# Empty spectrum of the complex-scaled constant-field operator

## 1. Premises and claims

Units are $\hbar=m=1$. The state space is $L^2(\mathbb R^d)$ with $d=1$ or $d=3$. The position is $x$, its component along the field is $z$, $r=|x|$, and $p=-i\nabla$. The potential energy $Fz$, with $F>0$, pushes the particle toward $z\to-\infty$. Fourier transforms use the kernel $(2\pi)^{-d/2}e^{-ik\cdot x}$, so $p$ acts on $\hat u(k)$ as $k$, and $z$ as $i\,\partial/\partial k_z$.

Complex scaling is the substitution $x\to e^{i\theta}x$, $p\to e^{-i\theta}p$. Applied to $p^2/2+Fz$ it gives

$$H_0=\tfrac12e^{-2i\theta}p^2+e^{i\theta}Fz,\qquad 0<\theta<\pi/3. \tag{1}$$

Let $\mathcal D$ be the dense set of functions whose Fourier transforms are smooth and compactly supported. $H_0$ is defined as the closure of (1) on $\mathcal D$. A complex number $E$ lies outside the spectrum when $H_0-E$ has a bounded inverse, the resolvent $R_0(E)$.

Two scaled wells are considered, with $V_0,w,Z>0$:

$$W=-V_0\exp\!\left(-e^{2i\theta}z^2/w^2\right),\qquad d=1,\quad 0<\theta<\pi/4, \tag{2a}$$

$$W=-Ze^{-i\theta}/r,\qquad d=3,\quad 0<\theta<\pi/3. \tag{2b}$$

**Claims (Herbst's theorem).**

- **A.** $R_0(E)$ exists for every complex $E$ and is an entire function of $E$. The spectrum of $H_0$ is empty.
- **B.** The spectrum of $H=H_0+W$ consists of isolated eigenvalues of finite multiplicity. They do not depend on $\theta$ and satisfy $\operatorname{Im}E\le0$.

## 2. Rotating the operator

Multiply $H_0$ by the phase that makes the field term anti-Hermitian:

$$A=ie^{-i\theta}H_0=\frac a2\,p^2+iFz,\qquad a=ie^{-3i\theta}=\sin3\theta+i\cos3\theta. \tag{3}$$

Rotate the energy in the same way, and name the real parts:

$$\lambda=ie^{-i\theta}E,\qquad \mu=\operatorname{Re}\lambda=-\operatorname{Im}\!\left(e^{-i\theta}E\right),\qquad s=\operatorname{Re}a=\sin3\theta .$$

Since $z$ is Hermitian, every $u\in\mathcal D$ obeys

$$\operatorname{Re}\langle u,Au\rangle=\frac s2\,\|pu\|^2 .$$

The interval $0<\theta<\pi/3$ makes $s>0$. The equation $\partial_tu=-Au$ therefore describes damping. Its parameter $t\ge0$ is auxiliary and is not the physical time.

## 3. The semigroup and its norm

**Solution by characteristics.** Take $d=1$ first. In momentum space $iFz=-F\partial_k$, and the damping equation is of first order:

$$\partial_t\hat u-F\,\partial_k\hat u=-\frac a2\,k^2\,\hat u .$$

Follow the line $k(\tau)=k+F(t-\tau)$, which starts at $k+Ft$ and ends at $k$. Along it the left side is $d\hat u/d\tau$. Integration gives

$$\hat u(k,t)=e^{-a\Phi(k,t)/2}\,\hat u(k+Ft,0), \tag{4}$$

$$\Phi(k,t)=\int_0^t(k+F\tau)^2\,d\tau=t\left(k+\frac{Ft}2\right)^2+\frac{F^2t^3}{12}. \tag{5}$$

The last form follows by completing the square in $k^2t+kFt^2+F^2t^3/3$. For $d=3$ the transverse momentum is constant along the line; $k$ in (5) becomes $k_z$, and $\Phi$ gains the term $tk_\perp^2$.

**Operator form.** The unitary operator $U_t=e^{-iFtz/2}$ replaces $k_z$ by $k_z+Ft/2$ in the argument of $\hat u$. Shifting, multiplying by a Gaussian and shifting again reproduces (4). In both dimensions, then, $u(t)=S(t)u(0)$ with

$$S(t)=e^{-aF^2t^3/24}\;U_t\,e^{-atp^2/2}\,U_t . \tag{6}$$

**The generator is $-A$.** Splitting the integral in (5) gives $\Phi(k,t+t')=\Phi(k,t)+\Phi(k+Ft,t')$, hence $S(t+t')=S(t)S(t')$. Each factor in (6) is strongly continuous and has norm at most 1. So $S(t)$ is a strongly continuous contraction semigroup.

By (4), $S(t)$ maps $\mathcal D$ into itself, and $S(t)u$ has derivative $-Au$ at $t=0$ for $u\in\mathcal D$. The core theorem for semigroups states that a dense invariant subspace of the generator's domain is a core: the generator is the closure of its restriction to that subspace. The generator is thus $-A$, with the domain fixed in Section 1.

**Norm.** The unitary factors in (6) leave the norm unchanged. The middle factor multiplies $\hat u$ by a function of modulus $e^{-stk^2/2}$, whose supremum is 1. What remains is the scalar factor:

$$\boxed{\;\|S(t)\|=e^{-ct^3},\qquad c=\frac{F^2\sin3\theta}{24}\;} \tag{7}$$

The cube comes from (5). The field sweeps the momentum through an interval of length $Ft$, and the mean of $k^2$ over such an interval is at least $(Ft)^2/12$. The mean damping rate therefore grows at least as $t^2$, for every initial momentum.

## 4. The resolvent is entire

Define the Laplace transform

$$G(\lambda)=\int_0^\infty e^{\lambda t}S(t)\,dt,\qquad \|G(\lambda)\|\le M(\mu)=\int_0^\infty e^{\mu t-ct^3}\,dt. \tag{8}$$

Because $c>0$, the cubic term dominates the linear one, and $M(\mu)$ is finite for every real $\mu$.

**Analyticity.** Expand $e^{\lambda t}$ to obtain $G=\sum_n\lambda^nG_n$. With Euler's function $\Gamma$,

$$\|G_n\|\le\frac1{n!}\int_0^\infty t^ne^{-ct^3}\,dt=\frac{\Gamma\!\left(\frac{n+1}3\right)}{3\,n!\;c^{(n+1)/3}} .$$

By Stirling's formula the $n$th root of this bound falls as $n^{-2/3}$. The radius of convergence is infinite.

**$G$ inverts $A-\lambda$.** For $u$ in the domain of $A$,

$$\frac d{dt}\left[e^{\lambda t}S(t)u\right]=-e^{\lambda t}S(t)(A-\lambda)u .$$

Integrate from $0$ to $\infty$. The bracket equals $u$ at the lower limit and vanishes at the upper limit by (7). Hence $G(A-\lambda)u=u$.

The operator $A$ is closed and commutes with $S(t)$, so $(A-\lambda)Gu=u$ for the same $u$. For arbitrary $u$, choose $u_n\to u$ in the domain. Then $Gu_n\to Gu$ and $(A-\lambda)Gu_n\to u$, and closedness extends the identity to $u$.

Finally $A-\lambda=ie^{-i\theta}(H_0-E)$, so

$$\boxed{\;R_0(E)=ie^{-i\theta}\int_0^\infty\exp\!\left(ie^{-i\theta}Et\right)S(t)\,dt\quad\text{for all }E\in\mathbb C\;} \tag{9}$$

This proves claim A. The premise $F>0$ is needed: at $F=0$ the operator (1) multiplies $\hat u$ by $e^{-2i\theta}k^2/2$, and its spectrum is the ray $e^{-2i\theta}[0,\infty)$.

## 5. The same result from translation

Let $T_b$ be the unitary translation that replaces $z$ by $z+b$, with $b$ real. It commutes with $p$, so

$$T_bH_0T_b^{-1}=H_0+e^{i\theta}Fb. \tag{10}$$

Unitarily equivalent operators have the same spectrum. If $E$ is in the spectrum, so is the whole line $E+e^{i\theta}F\,\mathbb R$. The spectrum is therefore empty or a union of parallel lines. Equation (10) does not decide between these cases: it also holds at $\theta=0$, where the operator is self-adjoint, has nonempty spectrum, and so has the whole real axis as spectrum.

**Compactness decides for $d=1$.** Insert (4) in (8) and change variable from $t$ to $q=k+Ft$. Then $G$ is an integral operator with kernel

$$G(k,q)=\frac1F\,e^{\lambda t-a\Phi(k,t)/2},\qquad t=\frac{q-k}F>0,$$

and zero for $q<k$. Its squared Hilbert–Schmidt norm is the integral of $|G(k,q)|^2$ over both arguments. With $dq=F\,dt$, the integral over $k$ is Gaussian by (5):

$$\|G\|_{\rm HS}^2=\frac1F\int_0^\infty dt\,e^{2\mu t}\int_{-\infty}^\infty dk\,e^{-s\Phi}=\frac1F\sqrt{\frac\pi s}\int_0^\infty t^{-1/2}e^{2\mu t-2ct^3}\,dt .$$

For $\mu<0$ this is finite even with the cubic term dropped, so the resolvent is compact there. An operator with compact resolvent has a discrete spectrum. A discrete set contains no line, and the spectrum is empty.

**Boundary conditions for $d=1$.** In the variable $\xi=(2F)^{1/3}(e^{i\theta}z-E/F)$, the equation $H_0u=Eu$ is Airy's equation $u''=\xi u$. The function $\operatorname{Ai}(\xi)$ decays in the sector $|\arg\xi|<\pi/3$, where every solution independent of it grows.

- As $z\to+\infty$, $\arg\xi\to\theta$. The decaying solution is $\operatorname{Ai}(\xi)$.
- As $z\to-\infty$, $\arg\xi\to\theta-\pi$. The decaying solution is $\operatorname{Ai}(e^{2\pi i/3}\xi)$, whose argument has a phase tending to $\theta-\pi/3$.

For large negative real $\xi$ the second solution is proportional to $|\xi|^{-1/4}\exp(\tfrac23i|\xi|^{3/2})$, a wave running downhill. Square integrability after scaling thus selects the outgoing wave. The Wronskian of the two solutions is

$$\operatorname{Ai}(\xi)\,\frac d{d\xi}\operatorname{Ai}(e^{2\pi i/3}\xi)-\operatorname{Ai}'(\xi)\operatorname{Ai}(e^{2\pi i/3}\xi)=\frac{e^{-i\pi/6}}{2\pi}.$$

It is nonzero and independent of $E$. At no complex energy does the bare field have a solution that decays uphill and is purely outgoing downhill.

## 6. Adding the well

**Lemma.** For either well in (2) and $t>0$, the operator $B_t=We^{-atp^2/2}$ is compact and norm-continuous in $t$, and $\|B_t\|\le Ct^{-\nu}$ with $\nu<1$.

The proof uses one fact. If $f$ and $g$ are square integrable, $f(x)g(p)$ has as its kernel $f(x)$ times a square-integrable function of $x-x'$. It is then a Hilbert–Schmidt operator, hence compact.

*Gaussian well.* Here $|W|=V_0\exp(-z^2\cos2\theta/w^2)$. For $\theta<\pi/4$ this is square integrable and at most $V_0$. So $B_t$ is compact, with $C=V_0$ and $\nu=0$.

*Coulomb well.* Hardy's inequality in three dimensions, $\|u/r\|\le2\|pu\|$, gives

$$\|B_t\|\le2Z\max_{\kappa\ge0}\,\kappa\,e^{-st\kappa^2/2}=\frac{2Ze^{-1/2}}{\sqrt{st}},$$

the maximum lying at $\kappa^2=1/(st)$. Thus $\nu=1/2$. Now split $W$ at a radius $\rho$. The inner part is square integrable and contributes a compact operator. The outer part contributes an operator of norm at most $Z/\rho$. Letting $\rho\to\infty$ shows that $B_t$ is a norm limit of compact operators, hence compact.

In both cases the same bounds, applied to the difference of the Gaussian multipliers at two values of $t$, give norm continuity. This proves the lemma.

**A compact entire family.** $W$ commutes with $U_t$, so (6) gives

$$WS(t)=e^{-aF^2t^3/24}\,U_tB_tU_t .$$

This operator is compact. It is norm-continuous for $t>0$, because strong convergence of the unitary factors and their adjoints becomes norm convergence next to a compact factor. Multiplication by $W$ is a closed operator and may be taken inside the integral (9):

$$K(E)=WR_0(E)=ie^{-i\theta}\int_0^\infty e^{\lambda t}\,WS(t)\,dt,\qquad \|K(E)\|\le C\int_0^\infty t^{-\nu}e^{\mu t-ct^3}\,dt. \tag{11}$$

The integral converges in norm, at $t=0$ because $\nu<1$ and at infinity because $c>0$. Three consequences follow.

1. $W$ is defined on the whole domain of $H_0$, which is taken as the domain of $H$.
2. $K(E)$ is compact and entire in $E$.
3. For $\mu<0$, $\|K\|\le C\,\Gamma(1-\nu)\,|\mu|^{\nu-1}$. Hence $1+K$ is invertible for sufficiently negative $\mu$.

**Fredholm step.** The analytic Fredholm theorem applies to a compact analytic family $K$ on a connected open set, with $1+K$ invertible at one point. It states that $(1+K)^{-1}$ is meromorphic, with principal parts of finite rank, and that $1+K$ has a null vector at each pole. Here the open set is the whole plane. Factorise:

$$H-E=\bigl[1+K(E)\bigr](H_0-E),\qquad (H-E)^{-1}=R_0(E)\bigl[1+K(E)\bigr]^{-1}. \tag{12}$$

Away from the poles, $E$ is outside the spectrum of $H$. At a pole, take $v\ne0$ with $(1+K)v=0$. Then $u=R_0v$ is nonzero and satisfies $Hu=Eu$. The residue of (12) has finite rank, so the multiplicity is finite.

The spectrum of $H$ therefore consists of eigenvalues of finite multiplicity with no finite accumulation point. A null vector requires $\|K\|\ge1$. For the Gaussian well, (11) turns this into a condition on every eigenvalue:

$$V_0\,M(\mu)\ge1. \tag{13}$$

## 7. The eigenvalues are resonances

**Independence of the angle.** Let $\theta$ be complex, with its real part in the interval stated in (2). The coefficient $a=ie^{-3i\theta}$ is analytic and keeps a positive real part, while $U_t$ does not contain $\theta$. The integrals (9) and (11) converge locally uniformly, so $R_0$ and $K$ are analytic in $\theta$.

By (12), $H(\theta)$ is then an analytic family in Kato's sense. For such a family, an isolated eigenvalue of finite multiplicity at $\theta_0$ continues into finitely many branches. Each is a convergent series in a fractional power of $\theta-\theta_0$.

For real $\eta$, the unitary dilation $u(x)\to e^{\eta d/2}u(e^\eta x)$ transforms $H(\theta)$ into $H(\theta-i\eta)$. The branches are thus constant along a line through $\theta_0$, and by the identity theorem they are constant near $\theta_0$.

So the set of angles at which a given $E$ is an eigenvalue is open. Its complement is open too, since invertibility of $1+K(E)$ survives small changes of $\theta$. The strip of angles is connected, and the spectrum is the same throughout it.

**Sign of the imaginary part.** Take $\theta$ real again. For normalised $u\in\mathcal D$ put $P=\|pu\|$. Then

$$\operatorname{Im}\!\left(e^{-i\theta}\langle u,Hu\rangle\right)=-\frac s2P^2+\left\langle u,\operatorname{Im}(e^{-i\theta}W)\,u\right\rangle\le\varepsilon(\theta). \tag{14}$$

For the Gaussian well take $\varepsilon=\sup_z|\operatorname{Im}(e^{-i\theta}W)|$. It tends to zero with $\theta$, because $e^{-i\theta}W$ tends uniformly to a real function.

For the Coulomb well the last expectation value is $Z\sin2\theta\,\langle1/r\rangle$, at most $2ZP\sin2\theta$ by the Schwarz and Hardy inequalities. Maximising over $P$ gives $\varepsilon=2Z^2\sin^22\theta/\sin3\theta$, which also tends to zero.

Since $WR_0$ is bounded, $\mathcal D$ is a core for $H$, and (14) extends to eigenvectors: $\operatorname{Im}(e^{-i\theta}E)\le\varepsilon(\theta)$. The eigenvalue stays fixed as $\theta\to0$, so $\operatorname{Im}E\le0$. This completes claim B.

These eigenvalues are, by definition, the **Stark resonances**. Write

$$E=E_r-\tfrac i2\gamma,\qquad\gamma\ge0 .$$

The squared modulus of the associated time factor decays at the rate $\gamma$. The width is $\gamma$ and the lifetime is $1/\gamma$.

## 8. Illustration: Airy operator with a Gaussian well

Take the model (2a) with assumed parameters $V_0$ = 1, $w$ = 2 and $F$ = 0.15, in the units of Section 1.

**Discretisation.** Choose $N$ nodes $z_j=z_0+jh$, with $j=0,\dots,N-1$ and $z_0$ = −12. Attach to each node the function whose Fourier transform is $\sqrt{h/2\pi}\,e^{-ikz_j}$ for $|k|<\pi/h$ and zero outside. These functions are orthonormal, and their kinetic matrix is

$$\mathsf T_{jl}=\frac h{2\pi}\int_{-\pi/h}^{\pi/h}\frac{k^2}2\,e^{ikh(j-l)}\,dk=\begin{cases}\dfrac{\pi^2}{6h^2},&j=l,\\ \dfrac{(-1)^{j-l}}{h^2(j-l)^2},&j\ne l.\end{cases}$$

Represent the potential by its values at the nodes:

$$\mathsf H_{jl}=e^{-2i\theta}\,\mathsf T_{jl}+\delta_{jl}\left[e^{i\theta}Fz_j-V_0\exp\!\left(-e^{2i\theta}z_j^2/w^2\right)\right].$$

This matrix has $N$ eigenvalues whatever the spectrum of the operator. Following Section 7, accept one as a resonance if it stays fixed when the angle and the grid change.

**Root search.** Since $\frac d{dE}\ln\det(\mathsf H-E)=-\operatorname{tr}(\mathsf H-E)^{-1}$, Newton's iteration for a zero of the determinant is

$$E\to E+\frac1{\operatorname{tr}(\mathsf H-E)^{-1}} .$$

Three steps from the assumed starting value −0.74 give:

| $\theta$ (rad) | $h$ | $N$ | $E_r$ | $\gamma$ |
|---|---|---|---|---|
| 0.4 | 0.5 | 40 | -0.74287 | 0.00469 |
| 0.6 | 0.5 | 40 | -0.74287 | 0.00469 |
| 0.5 | 0.6 | 33 | -0.74287 | 0.00469 |

The largest difference between the three complex energies is 3 × 10⁻⁸.

**Shift and lifetime.** On the first grid, with $F=0$ and $\theta=0$, the lowest level is -0.69362. The field lowers it by 0.0492. The unscaled potential $Fz-V_0e^{-z^2/w^2}$ has a barrier top of energy −0.555 at $z$ = −3.04. The resonance lies below this top, so the model's state decays by tunnelling, with lifetime $1/\gamma$ = 213.

**Comparison with the bare field.** At $\theta$ = 0.4, equation (7) gives $c$ = 8.74 × 10⁻⁴, and the resonance energy corresponds to $\mu$ = −0.287. Without the well, the resolvent at this energy is bounded, by (8) and (9): $\|R_0(E)\|\le M(\mu)$, with $M(\mu)$ = 3.11. The product $V_0M(\mu)$ exceeds 1, as (13) requires. The pole of (12) at this energy comes from the factor $[1+K(E)]^{-1}$, that is, from the well.

The bound $M(\mu)$ passes smoothly through $\mu=0$, where it would diverge without the field, and beyond that point it rises more steeply the weaker the field is, but stays finite. The curves show (8) at $\theta$ = 0.4 for $F$ = 0.05, 0.15 and 0.3. By (13), the Gaussian well can have eigenvalues only where a curve lies on or above the horizontal line $1/V_0$, as it does at the marked resonance for $F$ = 0.15.

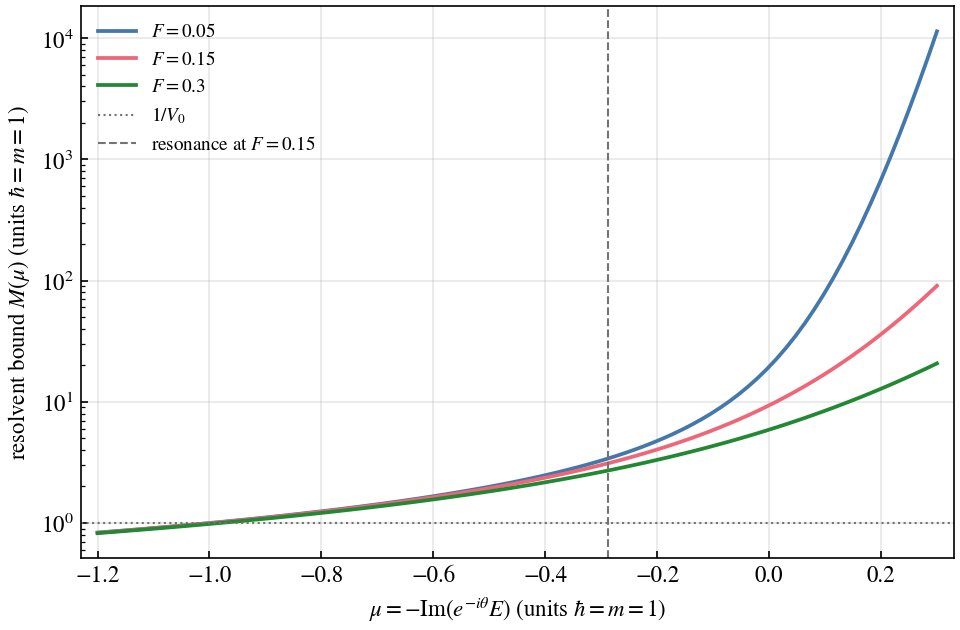

